An electron with its spin transverse to the magnetization enters a seven-layer magnet. The torque it exerts can be estimated in two quick ways: let the spin precess without reflection, or let the magnet absorb all of it. The figure tests both against exact scattering of non-interacting electrons in a one-dimensional chain at one energy, with 1 eV hopping and leads matched to the majority band. $Q_x$ is the transverse spin current. What would happen with fourteen layers?

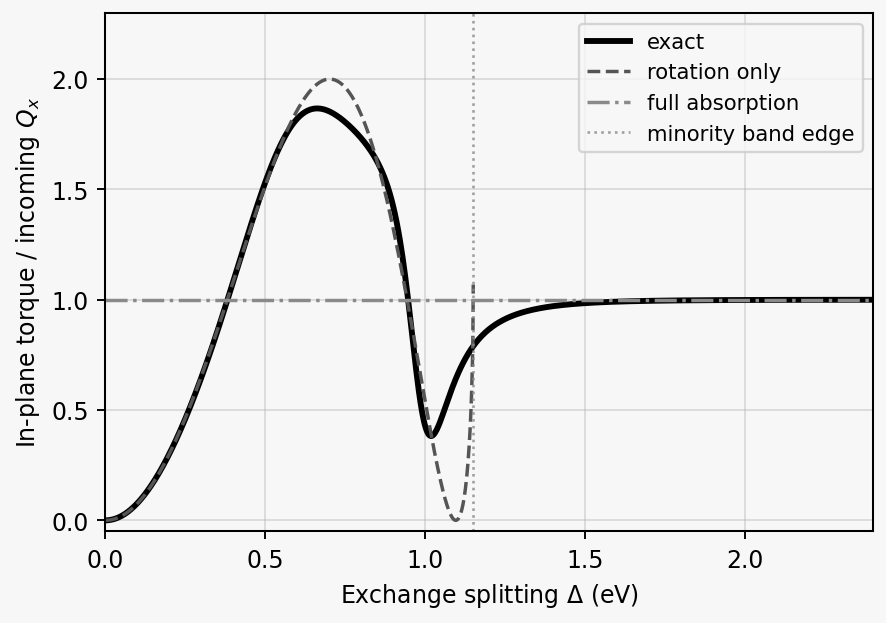

**Prediction: fourteen layers, all else unchanged.**

**Rotation only.** Doubling the thickness doubles the precession angle $\varphi$. Since the dashed curve is $y=1-\cos\varphi$, its successor is $1-\cos2\varphi=2y(2-y)$, which can be constructed from the drawing. Wherever the dashed curve now crosses 1, a peak of height 2 will stand. The present summit will become a zero, and the present dip will remain one.

**Exact.** Look at the black curve under the dashed summit, near $\Delta=0.70$ eV. The shortfall there comes from minority waves reflected at the two faces. The minority wave number $k'$ per layer obeys $\cos k'=0.425+\Delta/2$ ($\Delta$ in eV), so $k'\approx0.684$ and $7k'\approx4.8$, close to $3\pi/2$. This is an antiresonance, where transmission is poorest. Fourteen layers give $14k'\approx3\pi$: a whole number of half-wavelengths fits, and the magnet becomes almost transparent. The black curve should therefore drop nearly to zero at this splitting, in close agreement with rotation.

The same happens near $\Delta=1.10$ eV, where $14k'\approx\pi$. Read the black curve there now: it is already well up its climb from the minimum. With fourteen layers it should have a narrow dip almost to zero at that place. The black peaks above the first two dashed crossings should likewise come close to 2. This good fortune belongs to the chosen energy, at which the majority phase across fourteen layers is close to $5\pi$; another band filling would spoil it.

**Full absorption.** To the right of the dotted line the minority wave decays as $e^{-\kappa'n}$ over $n$ layers. At $\Delta=1.2$ eV, $\cosh\kappa'=1.025$ gives $\kappa'\approx0.22$, so seven extra layers multiply the transmitted amplitude by about 0.2. The visible gap between black and 1 should shrink to roughly a fifth or less. It may also change sign, because the majority phase advances too.

**Which estimate to use.** For the thicker magnet, rotation is the choice for locating the peaks and dips up to about 1.10 eV, and it gives their heights well. Beyond the minority band edge, full absorption is the better choice, and it works closer to the edge than it does now. In the narrow strip between, use the exact calculation: rotation predicts a third peak just before the edge, but strong reflection should hold the black curve near 1.